Half-exponent law of one-trap-assisted tunnelling

1. Statement

An insulating layer fills 0 < x < d between two metal electrodes at the same temperature. The elementary charge is q > 0, and h = 2πħ is Planck's constant. A bias V separates the electrochemical potentials of the left and right electrodes by μ_L − μ_R = qV. Currents count as positive when electrons pass from left to right, and G denotes current per area divided by V. The premises are as follows.

(a) The barrier is rectangular. The Fermi level lies in the band gap, a distance Φ below the edge of an isotropic parabolic conduction band of mass m*. A wave function at the Fermi level decays in the layer with the constant

κ = √(2m*Φ)/ħ.   (1)

Low bias means that κ is taken as independent of V, and as constant over the energies at which the occupations of the two electrodes differ.

(b) A trap is a single level that holds at most one electron, and its occupation obeys a rate equation. At depth x it exchanges electrons with the left electrode in the capture time τ_c and with the right electrode in the emission time τ_e, where

τ_c = τ₀ exp(2κx),   τ_e = τ₀ exp[2κ(d − x)].   (2)

The prefactor τ₀ is the same for both electrodes and for all traps.

(c) The traps are independent, and an electron visits one trap on its way across. Their number g per volume and per energy is constant in position and in energy.

(d) Direct tunnelling is a parallel channel described by the Landauer formula. For both spins and every transverse wave vector k its transmission is taken as exp[−2d√(κ² + k²)].

Under these premises the trap that carries the most current at a given level energy lies in the middle of the layer, x = d/2. All traps together give

G_t = B C exp(−κd),   B = πq²K/(4κ),   K = g/τ₀,   (3)

with the finite-thickness factor

C = 1 − (4/π) arctan[exp(−κd)],   0 < 1 − C < (4/π) exp(−κd).   (4)

The direct channel gives

G_d = [q²/(4πhd²)] (1 + 2κd) exp(−2κd).   (5)

For κd ≫ 1 the trap current is therefore proportional to (π/4κ) exp(−κd). Its exponent is half that of direct tunnelling.

2. Proof

One trap. Let p be the occupation of the trap, and let f_L and f_R be the Fermi functions of the electrodes at its level. The left electrode fills the trap at the rate f_L(1 − p)/τ_c and empties it at the rate (1 − f_L)p/τ_c, a net inflow of (f_L − p)/τ_c. The same count for the right electrode leads to

dp/dt = (f_L − p)/τ_c + (f_R − p)/τ_e.

In the steady state p = (f_L τ_e + f_R τ_c)/(τ_c + τ_e). The current through the trap is q times the net inflow from the left:

i = q (f_L − f_R)/(τ_c + τ_e).   (6)

The two times thus add. With u = κ(2x − d), equation (2) gives

τ_c + τ_e = 2τ₀ exp(κd) cosh u.   (7)

This sum is least at u = 0, that is at x = d/2. There each step spans half the layer and takes the time τ₀ exp(κd), which is the origin of the half exponent.

Sum over energies. The functions f_L and f_R have the same shape, fall from 1 to 0, and are displaced from each other by qV. Their difference therefore integrates over energy to qV, whatever the temperature. Summing (6) over the traps and dividing by V gives

G_t = q²g ∫₀ᵈ dx/(τ_c + τ_e).

Sum over positions. Insert (7) and use dx = du/(2κ). Since 1/(2 cosh u) is the derivative of arctan(eᵘ),

G_t = [q²K/(2κ)] exp(−κd) [arctan(exp(κd)) − arctan(exp(−κd))].

The identity arctan z + arctan(1/z) = π/2 for z > 0 turns the last bracket into (π/2)C, which proves (3). The bound in (4) follows from 0 < arctan z < z.

Width of the conducting zone. By (7) the current of a trap is half its maximum where cosh u = 2, or eᵘ = 2 ± √3. The full width at half maximum is

w = ln(2 + √3)/κ.   (8)

Across this zone arctan(eᵘ) rises from π/12 to 5π/12, that is by π/3. For w < d the zone carries the fraction 2/(3C) of the trap current, which tends to two thirds in a thick layer.

Direct channel. Premise (d) gives

G_d = (2q²/h) ∫ d²k/(2π)² exp[−2d√(κ² + k²)].

With r = √(κ² + k²) and k dk = r dr, this is q²/(πh) times the integral of r exp(−2rd) from κ to ∞. That integral equals (1 + 2κd) exp(−2κd)/(4d²), which proves (5). The logarithmic derivatives of (5) are

−∂ln G_d/∂d = 2/d + 4κ²d/(1 + 2κd),
−∂ln G_d/∂κ = 4κd²/(1 + 2κd).   (9)

The first tends to 2κ as d grows, whereas the corresponding slope of (3) tends to κ.

3. The inverse problem

A memory cell has a TiO₂ tunnel layer 4.00 nm thick. Two companion cells have a thinner and a thicker layer and are taken to share its κ and K. The following low-bias conductances are made up for this exercise and rounded as data are.

Cell 1:   d₁ = 3.00 nm,   G₁ = 9.7 S/cm²
Cell 2:   d₂ = 4.00 nm,   G₂ = 0.14 S/cm²
Cell 3:   d₃ = 5.00 nm,   G₃ = 0.0026 S/cm²

Each conductance has a relative standard error s = 5 %, and each thickness has a standard error σ_d = 0.03 nm. All six errors are independent and have zero mean.

The task is to infer κ and K with their errors, to convert them into a barrier height and a trap density, and to decide whether direct tunnelling could account for the same data.

4. Inversion

The fit uses (3) with C = 1 and leaves out the direct channel; section 6 bounds both omissions. Put yᵢ = ln(Gᵢ/G_u), with the unit G_u = 1 S/cm². Let ȳ be the mean of the three yᵢ, and let Δ = 1.0 nm be the thickness step. The least-squares estimates are

κ = (y₁ − y₃)/(2Δ),   ln(B/G_u) = ȳ + κd₂,   K = 4κB/(πq²).   (10)

To prove this, write the logarithm of (3) as the straight line y = a − κ(d − d₂), where a = ln(B/G_u) − κd₂. The three points have equal weights, because their variances are equal by (11) below. The offsets dᵢ − d₂ are −Δ, 0 and Δ. They sum to zero, so the two normal equations separate into a = ȳ and 2Δ²κ = Δ(y₁ − y₃). The expression for K is (3) rearranged.

The data give y₁ = 2.272, y₂ = -1.966 and y₃ = -5.952, with ȳ = -1.882. Hence

κ = 4.11 nm⁻¹,
B = 2.1 × 10⁶ S/cm²,
K = 6.9 × 10³² cm⁻³ eV⁻¹ s⁻¹.

For cell 2 the exponent is κd₂ = 16.4. By (8), two thirds of its trap current passes through traps in a central zone of width 0.32 nm.

Equation (3) contains m* and Φ through the product m*Φ, and g and τ₀ through the ratio g/τ₀. A thickness series therefore cannot separate the members of either pair. Take a model layer with an assumed mass m* = 1.0 mₑ, where mₑ is the free-electron mass, and an assumed time τ₀ = 10⁻¹⁴ s. Then

Φ = ħ²κ²/(2m*) = 0.64 eV,
g = Kτ₀ = 6.9 × 10¹⁸ cm⁻³ eV⁻¹.

Both values belong to the model: Φ scales as 1/m* and g as τ₀. The barrier is smaller than the compiled transport gap of rutile, 3.05 eV (He 2017), as premise (a) requires for a layer with that gap. By (6) the conducting traps have energies near the Fermi level, which in the model lies below the band edge by 0.21 of that gap. The optimum at d/2 is a position in the layer and puts no condition on this energy.

5. Propagation of errors

Random errors. To first order in the errors, each yᵢ has the variance

σ² = s² + κ²σ_d²,   (11)

and the estimates have the variances

Var κ = σ²/(2Δ²),
Var ln B = σ² [1/3 + d₂²/(2Δ²)],
Var ln K = σ² [1/3 + (d₂ + 1/κ)²/(2Δ²)].   (12)

For the proof, let a conductance be read with the relative error ηᵢ on a layer whose true thickness exceeds the stated one by δdᵢ. The point then departs from the line by δyᵢ = ηᵢ − κδdᵢ. The two terms are independent, which gives (11). From (10),

δκ = (δy₁ − δy₃)/(2Δ),   δȳ = (δy₁ + δy₂ + δy₃)/3.

Their variances are σ²/(2Δ²) and σ²/3. Their covariance is (σ² − σ²)/(6Δ) = 0. The remaining estimates vary as

δln B = δȳ + d₂ δκ,   δln K = δȳ + (d₂ + 1/κ) δκ,

where the term 1/κ comes from the factor κ in K. Adding the variances of the uncorrelated terms proves (12). The same relations give the covariance of κ and ln B as d₂ Var κ. Equation (1) gives δΦ/Φ = 2δκ/κ at fixed m*.

Here σ = 0.133, and the thickness errors supply 86 % of σ². The results with their standard errors are

κ = (4.11 ± 0.09) nm⁻¹,
Φ = (0.64 ± 0.03) eV at the assumed mass,
ln(B/G_u) = 14.57 ± 0.38.

The standard error of ln K is 0.41. Thus K, and g at the assumed τ₀, are uncertain by a factor of 1.5.

The fitted conductance of cell 2, G_u exp(ȳ) = 0.152 S/cm², has the smaller relative error σ/√3 = 7.7 %. The amplitude B is less well fixed because it extrapolates the line over the distance d₂ to zero thickness. The same extrapolation gives κ and ln B the correlation coefficient d₂√(Var κ/Var ln B) = 0.98, so a steeper slope is compensated by a larger amplitude.

Goodness of fit. With D = y₁ − 2y₂ + y₃, the residuals of the line are D/6, −D/3 and D/6. Hence χ² = D²/(6σ²), with one degree of freedom and expectation 1. The data give χ² = 0.60, so their curvature is within one standard error of zero.

Common errors. A common factor in the conductances, or a common factor or offset in the thicknesses, leaves D unchanged and so escapes this test. Its effect follows from (10).

If all true conductances are λ times the stated ones, κ is unchanged, and B and K must be multiplied by λ.

If all true thicknesses are 1 + ε times the stated ones, the product κd₂ and the amplitude B are unchanged. Then κ and K must be divided by 1 + ε, and Φ by (1 + ε)².

If all true thicknesses exceed the stated ones by b, κ is unchanged, and B and K must be multiplied by exp(κb). Take for b one lattice period of rutile along its c axis, with the compiled value 2.95889 Å (Burdett 1987). The factor is then 3.4, which exceeds the factor due to the random errors.

6. Test against direct tunnelling

Size of the omitted terms. At the inferred κ, the bound (4) gives 1 − C < 5.6 × 10⁻⁶ for the thinnest layer, and the bound falls with thickness. Equation (5) gives a direct conductance of 0.017 S/cm² for cell 1, or 0.17 % of the datum. For cell 2 it gives 3.4 × 10⁻⁶ S/cm², so the fitted trap channel is larger there by a factor of 4.5 × 10⁴. Subtracting the direct conductances from the data and repeating (10) lowers κ by 9 × 10⁻⁴ nm⁻¹, less than a fiftieth of its standard error.

The rival reading. If the slope in (10) were read as the 2κ of a bare direct-tunnelling exponential, the decay constant would be halved. The barrier would come out four times lower, at 0.16 eV for the assumed mass. The slope by itself cannot exclude this reading, but the magnitudes can, because (5) has no free amplitude.

Suppose that the direct channel carries the whole current. Each cell then yields its own decay constant κ′ as the root of G_d(κ′, dᵢ) = Gᵢ, and this root is unique because G_d falls with κ. Linearising the condition gives the standard error

σ′ = √[s² + σ_d² (∂ln G_d/∂d)²] / |∂ln G_d/∂κ|,

with the derivatives (9) taken at κ′. The outer cells give

Cell 1:   κ′ = (3.004 ± 0.035) nm⁻¹,
Cell 3:   κ′ = (2.556 ± 0.017) nm⁻¹.

These values differ by 11.5 times their combined standard error. Direct tunnelling according to (5), with one barrier for all cells, is therefore rejected, while the trap law fits the three points within their errors.

Crossover. The first derivative in (9) can be written as 2κ + 2/d − 2κ/(1 + 2κd), which exceeds 2κ. Since C increases with d, the ratio G_t/G_d rises monotonically with thickness, and the two channels are equal at no more than one thickness. With the inferred κ and K, equating (3) and (5) gives d = 1.6 nm. Thinner layers of the model conduct mainly by direct tunnelling. Thicker ones, including all three cells, conduct mainly through single traps.

The trap law (3) and the direct law (5) are compared with the three cells in the figure, as functions of thickness at the inferred κ = 4.11 nm⁻¹ and K = 6.9 × 10³² cm⁻³ eV⁻¹ s⁻¹. On the logarithmic scale the trap conductance falls about half as steeply as the direct one, exceeds it beyond 1.6 nm and follows the data. The direct law with κ′ = 3.004 nm⁻¹ passes through cell 1 by construction, but falls below the two thicker cells.

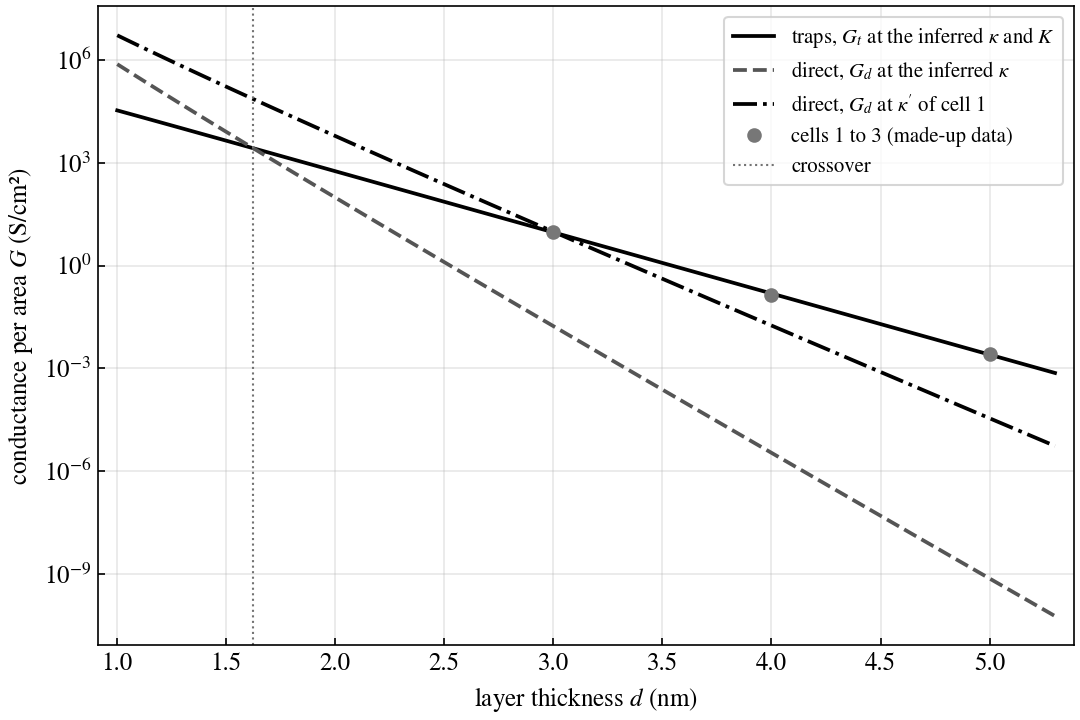

